\section*{The logarithmic Frobenius solution for a two-dimensional exciton: limits and scaling}

\textbf{Problem.} An electron and a hole of reduced mass $\mu$ move in a plane, in a medium of relative permittivity $\kappa$. Their attraction is Coulombic beyond a core radius $r_c$ and constant inside it. In SI units,
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\kappa\,\max(r,r_c)} .
\end{equation}
Consider bound states of energy $-E_b$, angular quantum number $m=0$ and finite kinetic energy. Scale the problem, construct both Frobenius solutions of the Coulomb region, derive the limits in distance, energy and core radius, and locate the crossovers for a model monolayer.

\subsection*{(a) Dimensional analysis}

The parameters enter as $\hbar^2/\mu$ (energy times length squared), $e^2/4\pi\varepsilon_0\kappa$ (energy times length) and $r_c$. They form a length, an energy and one pure number:
\begin{equation}
a_X=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad
E_X=\frac{\hbar^2}{2\mu a_X^2},\qquad
x_c=\frac{r_c}{a_X}\propto\frac{\mu r_c}{\kappa}.
\end{equation}
Put $x=r/a_X$ and $E_b=k^2E_X$ with $k>0$. Each eigenvalue $k^2$ is then a function of $x_c$ alone. For $x>x_c$ the radial function obeys
\begin{equation}\label{eq:radial}
R''+\frac{R'}{x}+\left(\frac{2}{x}-k^2\right)R=0 .
\end{equation}

\subsection*{(b) The two Frobenius solutions}

Let $y''+py'+qy=0$, with $xp$ and $x^2q$ analytic at $x=0$ and equal there to $p_0$ and $q_0$. A series beginning with $x^s$ requires
\begin{equation}
s(s-1)+p_0s+q_0=0 .
\end{equation}
Suppose that the roots differ by a non-negative integer, $s_1-s_2=N$, and take $y_1=x^{s_1}(1+a_1x+\dots)$. The Wronskian is proportional to $\exp(-\int p\,dx)$, so a second solution is $y_2=y_1\int y_1^{-2}\exp(-\int p\,dx)\,dx$. Since $p_0+2s_1=N+1$, the integrand can be normalised to $x^{-N-1}\sum_{n\ge0}c_nx^n$ with $c_0=1$. The term $n=N$ integrates to a logarithm:
\begin{equation}\label{eq:second}
y_2=c_N\,y_1\ln x+x^{s_2}\sum_{n\ge0}b_nx^n .
\end{equation}

For $N>0$ the logarithm depends on the value of $c_N$. The three-dimensional Coulomb s wave, $u''+(2Z/r+2E)u=0$ in atomic units, has $N=1$ and $u_1=r-Zr^2+\dots$. Hence $c_1=2Z$, and reversing the overall sign in \eqref{eq:second} gives $u_2=1-2Zr\ln r+O(r)$.

For $N=0$ the coefficient is $c_0=1$, so the logarithm cannot be absent. Equation \eqref{eq:radial} is of this kind: $p_0=1$ and $q_0=0$ give $s_1=s_2=0$. Adding a multiple of $y_1$ sets $b_0=0$. With $a_0=1$ and coefficients of negative index zero, substitution gives, for $n\ge1$,
\begin{equation}
n^2a_n=-2a_{n-1}+k^2a_{n-2},\qquad
n^2b_n=-2b_{n-1}+k^2b_{n-2}-2na_n ,
\end{equation}
and therefore
\begin{equation}\label{eq:series}
\begin{aligned}
y_1&=1-2x+\left(1+\tfrac14k^2\right)x^2+O(x^3),\\
y_2&=y_1\ln x+4x-\left(3+\tfrac14k^2\right)x^2+O(x^3).
\end{aligned}
\end{equation}

\subsection*{(c) Limits in distance and energy}

The substitution $R=e^{-kx}w(z)$, $z=2kx$, turns \eqref{eq:radial} into Kummer's equation,
\begin{equation}
zw''+(1-z)w'-\alpha w=0,\qquad \alpha=\frac12-\frac1k .
\end{equation}
Decay at infinity selects Tricomi's function $U(\alpha,1,z)$. For $\alpha\ne0,-1,-2,\dots$ its logarithmic series gives
\begin{equation}\label{eq:outer}
\begin{aligned}
R&=-\Gamma(\alpha)e^{-kx}U(\alpha,1,z)\\
&=e^{-kx}\sum_{n\ge0}\frac{(\alpha)_nz^n}{(n!)^2}\left[\ln z+\psi(\alpha+n)-2\psi(n+1)\right].
\end{aligned}
\end{equation}
Here $(\alpha)_n=\Gamma(\alpha+n)/\Gamma(\alpha)$, $\psi$ is the digamma function and $\gamma=-\psi(1)$ is Euler's constant. Comparing the term $n=0$ with \eqref{eq:series} yields
\begin{equation}\label{eq:D}
R=y_2+D\,y_1,\qquad D(k)=\ln2k+\psi\!\left(\frac12-\frac1k\right)+2\gamma .
\end{equation}

\emph{Small distance.} Continued towards the origin, the solution is
\begin{equation}
R=D+\ln x+x\,(4-2D-2\ln x)+O(x^2\ln x),
\end{equation}
and the logarithm outweighs the constant for $x<e^{-|D|}$.

\emph{Large distance.} Inserting $w=z^{-\alpha}(1+w_1/z+\dots)$ in Kummer's equation gives $w_1=-\alpha^2$, so
\begin{equation}
R\propto x^{1/k-1/2}e^{-kx}\left[1-\frac{\alpha^2}{2kx}+O(x^{-2})\right].
\end{equation}
The classically forbidden region begins at $x=2/k^2$, where the bracket in \eqref{eq:radial} changes sign.

\emph{Large $k$.} The values $\psi(\tfrac12)=-\gamma-2\ln2$ and $\psi'(\tfrac12)=\pi^2/2$ give
\begin{equation}
D=\ln\frac k2+\gamma-\frac{\pi^2}{2k}+O(k^{-2}).
\end{equation}

\emph{Small $k$.} With $\nu=1/k$, use the reflection formula $\psi(\tfrac12-\nu)=\psi(\tfrac12+\nu)-\pi\tan\pi\nu$ and the expansion $\psi(\tfrac12+\nu)=\ln\nu+1/(24\nu^2)+O(\nu^{-4})$:
\begin{equation}
D=\ln2+2\gamma-\pi\tan\frac{\pi}{k}+\frac{k^2}{24}+O(k^4).
\end{equation}

The poles of $D$ lie at $1/k=n+\tfrac12$, $n=0,1,\dots$. The highest, $k=2$, separates the smooth regime from the one with poles. At a pole $\alpha=-n$, and the decaying solution is $y_1=e^{-kx}L_n(2kx)$, with $L_n$ a Laguerre polynomial.

For $r_c=0$ any admixture of $y_2$ makes the kinetic integral $\int xR'^2\,dx$ diverge as $\int dx/x$. The poles are therefore the pure Coulomb levels, $E_b=E_X/(n+\tfrac12)^2$.

\subsection*{(d) Small core}

For $x_c>0$ the Coulomb region excludes the origin, and $y_2$ is admitted. The regular solution inside the core is the Bessel function $J_0(\zeta x/x_c)$. Continuity of the logarithmic derivative requires
\begin{equation}\label{eq:match}
\left.\frac{xR'}{R}\right|_{x_c}=-\frac{\zeta J_1(\zeta)}{J_0(\zeta)},\qquad \zeta^2=2x_c-k^2x_c^2 .
\end{equation}
For $x_c\to0$ at bounded $k$, the right side is $-x_c+O(x_c^2)$. Normalise the outer solution as $y_1+\eta y_2$, with $\eta=1/D$. Then \eqref{eq:series} gives
\begin{equation}
-2x_c+\eta\,(1-2x_c\ln x_c)=-x_c\,(1+\eta\ln x_c)+O(x_c^2),
\end{equation}
so the amplitude of the logarithmic solution is
\begin{equation}
\eta=x_c+x_c^2\ln x_c+O(x_c^2).
\end{equation}
Write $1/k=n+\tfrac12+\delta$. Near the pole $D=1/\delta+O(1)$, hence $\delta=\eta+O(\eta^2)$: both leading terms of the shift $\delta$ are independent of $n$. For the ground state,
\begin{equation}\label{eq:small}
k^2=4-16x_c-16x_c^2\ln x_c+O(x_c^2).
\end{equation}
First-order perturbation theory with $R=e^{-2x}$ reproduces the linear term, since it raises the energy, in units of $E_X$, by
\begin{equation}
\frac{\int_0^{x_c}(2/x-2/x_c)\,x\,dx}{\int_0^\infty e^{-4x}x\,dx}=16x_c .
\end{equation}
At $x_c=0.01$, the root of \eqref{eq:match} is $k^2=3.852$, and \eqref{eq:small} gives 3.847.

\subsection*{(e) Large core}

The ground state has no node, so $\zeta<j$, where $j=2.405$ is the first zero of $J_0$. Put $x=x_c(1+\lambda t)$ with $\lambda=(2x_c)^{-1/3}$. Equation \eqref{eq:radial} becomes
\begin{equation}
R_{tt}+\frac{\lambda R_t}{1+\lambda t}=\left[\frac{t}{1+\lambda t}-\lambda^2\zeta^2\right]R .
\end{equation}
As $\lambda\to0$ this is Airy's equation, with decaying solution $\mathrm{Ai}(t)$. The left side of \eqref{eq:match} is then $-[1+O(\lambda)]/(\beta\lambda)$, where
\begin{equation}
\beta=-\frac{\mathrm{Ai}(0)}{\mathrm{Ai}'(0)}=\frac{\Gamma(1/3)}{3^{1/3}\,\Gamma(2/3)}=1.372.
\end{equation}
Near the zero, $J_0/J_1=j-\zeta+O\big((j-\zeta)^2\big)$. Matching gives $\zeta=j/(1+\beta\lambda)+O(\lambda^2)$, and so
\begin{equation}\label{eq:large}
k^2=\frac{2}{x_c}-\frac{j^2}{x_c^2}\left[1-2\beta\lambda+O(\lambda^2)\right].
\end{equation}
As a check take $\alpha=-20$, for which the outer solution is $e^{-kx}L_{20}(2kx)$. Equation \eqref{eq:match} has its nodeless solution at $x_c=838.2$ with $\zeta=2.15$, while $j/(1+\beta\lambda)=2.16$.

\subsection*{(f) Scaling laws, crossovers and numbers}

Restoring units in \eqref{eq:small} and \eqref{eq:large},
\begin{equation}
E_b\simeq
\begin{cases}
4E_X\,(1-4x_c), & x_c\ll1,\\[1ex]
\dfrac{e^2}{4\pi\varepsilon_0\kappa r_c}-\dfrac{\hbar^2j^2}{2\mu r_c^2}\,(1-2\beta\lambda), & \lambda\ll1 .
\end{cases}
\end{equation}
Small $\mu$, small $r_c$ or large $\kappa$ leads to the first regime, whose leading term scales as $\mu/\kappa^2$ and is independent of $r_c$. Large $\mu$, large $r_c$ or small $\kappa$ leads to the second, whose leading term scales as $1/(\kappa r_c)$ and is independent of $\mu$.

The scaled potential is nowhere below $-2/x$ or $-2/x_c$. By the variational principle both leading terms are upper bounds on the binding: $k^2<\min(4,2/x_c)$. Define the crossover by their intersection, $x_c=\tfrac12$. Solving \eqref{eq:match} with $k^2=2$ shows that half of the Coulomb binding is already lost at $x_c=0.337$.

In place of a MoS$_2$ monolayer take a model sheet with the assumed parameters $\mu=0.25\,m_e$, $\kappa=4$ and $r_c=1$ nm, where $m_e$ is the electron mass. The following results belong to this model. Its scales are
\begin{equation}
a_X=0.847\ \mathrm{nm},\qquad E_X=213\ \mathrm{meV},\qquad x_c=1.18.
\end{equation}
The model lies on the large-core side of the crossover. Varying one parameter at a time, it reaches $x_c=\tfrac12$ at $r_c=0.423$ nm, at $\kappa=9.45$, or at $\mu=0.106\,m_e$.

The two upper bounds are 850 meV (Coulomb) and 360 meV (core depth). The expansion parameters $4x_c=4.72$ and $\beta\lambda=1.03$ both exceed one, so we solve \eqref{eq:match} numerically with the series \eqref{eq:outer}. The ground state has
\begin{equation}
k^2=0.992,\qquad E_b=211\ \mathrm{meV},
\end{equation}
and by \eqref{eq:D} its radial function outside the core is proportional to $y_1+\eta y_2$ with $\eta=0.542$.

The plot below compares the ground-state roots of \eqref{eq:match} at several core radii with the bound $\min(4,2/x_c)$, on logarithmic axes. The roots approach the Coulomb value $k^2=4$ for a small core and the core depth $2/x_c$ for a large one, and fall well below both near the crossover at $x_c=\tfrac12$. The model monolayer, at $x_c=1.18$, lies in this intermediate region and reaches only 59\% of its core-depth bound.

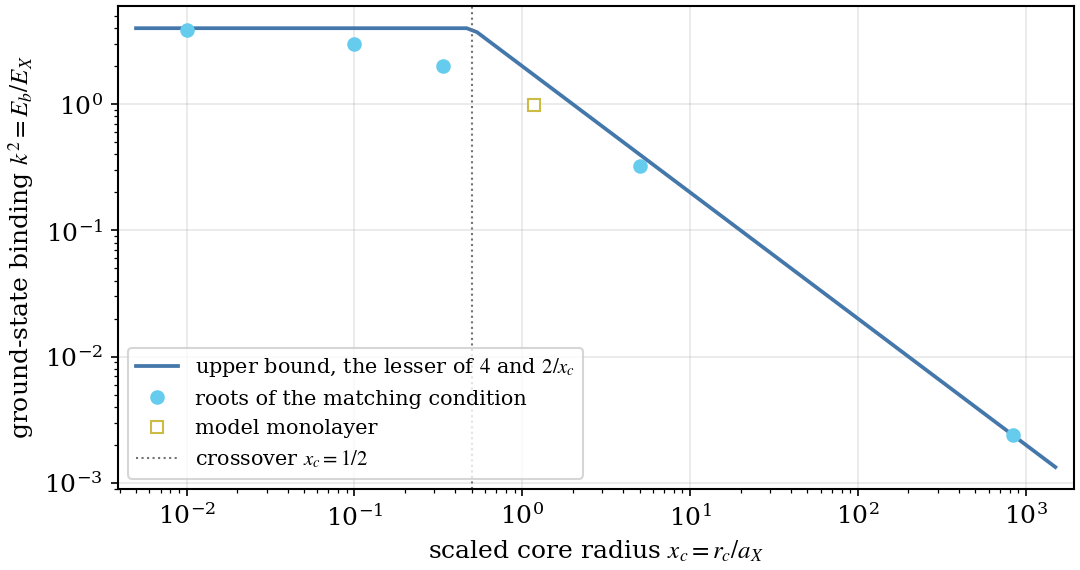

